# Four contours through one point

I have been computing the light diffracted by a rectangular opening in a mask, 113.3 nm wide and 168.1 nm high, treating the mask as infinitely thin. The amplitude sent towards wavevector $\mathbf k=(k_x,k_y)$ is set by $F(\mathbf k)$, the integral of the phase factor $e^{-i\mathbf k\cdot\mathbf r}$ over the opening. The divergence theorem lets me replace that area integral by a sum over the four edges. Today I plotted the left and right edges alone, then all four, both divided by the area of the opening.

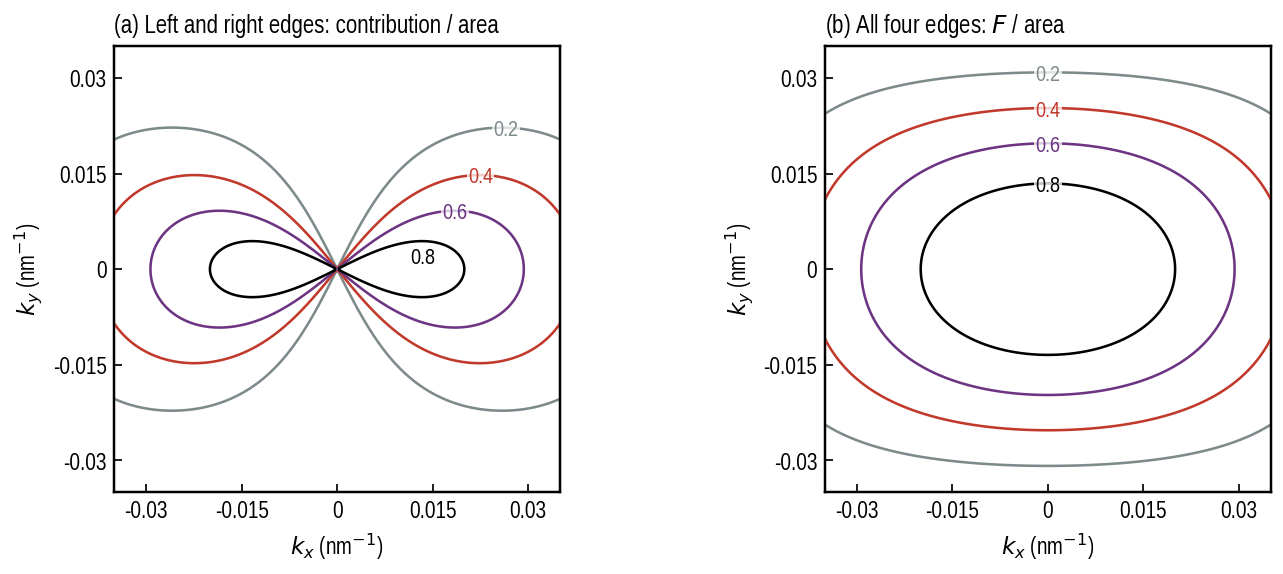

**What I noticed.** In (a), all four contours run into the centre. Grey means 0.2 and black means 0.8, yet they meet at the same point. On a hiking map that would happen only at a cliff. In (b) the same four levels stay apart. Black and purple are closed ovals around the centre, red and grey pass further out, and nothing odd happens in the middle.

So in (a) the value near the centre must depend on the direction from which I arrive. I want to know why, and whether I can predict the directions.

**A possible reason.** The edge sum works like a flux calculation. The vector field $\mathbf k\,e^{-i\mathbf k\cdot\mathbf r}$ points along $\mathbf k$ everywhere, and its outward flux through the edges, multiplied by $i/k^2$, is $F$. Here $k$ is the length of $\mathbf k$.

The left and right edges catch only the horizontal part of this field, which gives one factor $k_x$. Their outward normals are opposite, so the two fluxes would cancel if the phases were equal. What survives comes from the phase difference across the width $w$, which is $k_xw$. That is a second factor $k_x$. With the edge height $h$, the pair gives, for small $k$,

$$\frac{k_x\,(k_xw)\,h}{k^2}=wh\,\frac{k_x^2}{k^2}=wh\cos^2\theta,$$

where $\theta$ is the angle between $\mathbf k$ and the horizontal axis. The length of $\mathbf k$ has dropped out, but its direction has not.

**Test near the centre.** A contour of level $c$ should leave the centre where $\cos^2\theta=c$, so its slope is

$$\left|\frac{k_y}{k_x}\right|=\sqrt{\frac1c-1}.$$

For black, $c=0.8$ gives a slope of 0.5. For grey, $c=0.2$ gives 2. Both axes have the same scale, so I can lay a ruler on the plot: one up for two across, then two up for one across. Very close to the centre the curves follow these lines, and further out they bend away towards the horizontal axis.

**Test further out.** The bending should come from phase variation over the opening, which is no longer small. The full expression for the left and right pair, divided by the area, is

$$\frac{k_x^2}{k^2}\,\operatorname{sinc}\frac{k_xw}{2}\,\operatorname{sinc}\frac{k_yh}{2},\qquad \operatorname{sinc}u=\frac{\sin u}{u}.$$

I read the top of the right-hand black loop as $(0.0135,\,0.0045)$ nm⁻¹. There $k_y/k_x=1/3$, so the direction factor is $1/(1+1/9)=0.90$. The two sinc factors are 0.905 and 0.976. The product is

$$0.90\times0.905\times0.976=0.795,$$

which agrees with the contour's 0.8 to the precision of my reading.

**Where the other edges drop out.** On the horizontal axis the direction factor is 1, so the left and right edges should supply everything. I can check this without a formula: the outer tip of the black loop in (a) and the right end of the black oval in (b) lie at the same $k_x$.

That position also measures the opening. Since $\operatorname{sinc}u=0.8$ at $u=1.13$, the width is $w=2.26/k_x$. My reading returns about 113 nm, as it should.

**What closes the gap in the middle.** The top and bottom edges give the same expression with $k_y^2$ in place of $k_x^2$. Arriving along the initial direction of the purple curve, I get 0.6 of the area from left and right and 0.4 from top and bottom. Along black the shares are 0.8 and 0.2. Every direction has its own split, but $\cos^2\theta+\sin^2\theta=1$ always restores the whole area. That is how the meeting point in (a) becomes the smooth summit in (b).

One more sum, because I wondered what a single edge does. For $\mathbf k$ along the horizontal axis, the right edge alone has magnitude $h/k$. At $k=0.001$ nm⁻¹ that is 168,100 nm², nearly nine times the area of the opening, 19,046 nm². It grows without limit as $k$ shrinks. So there are two stages of repair: pairing opposite edges removes the infinity, and closing the contour removes the dependence on direction.

**For the code.** At exactly $k=0$ the edge formula reads 0/0, but the four edges together approach the area of the opening from every direction. I will enter that area there and use the edge sum for the other orders.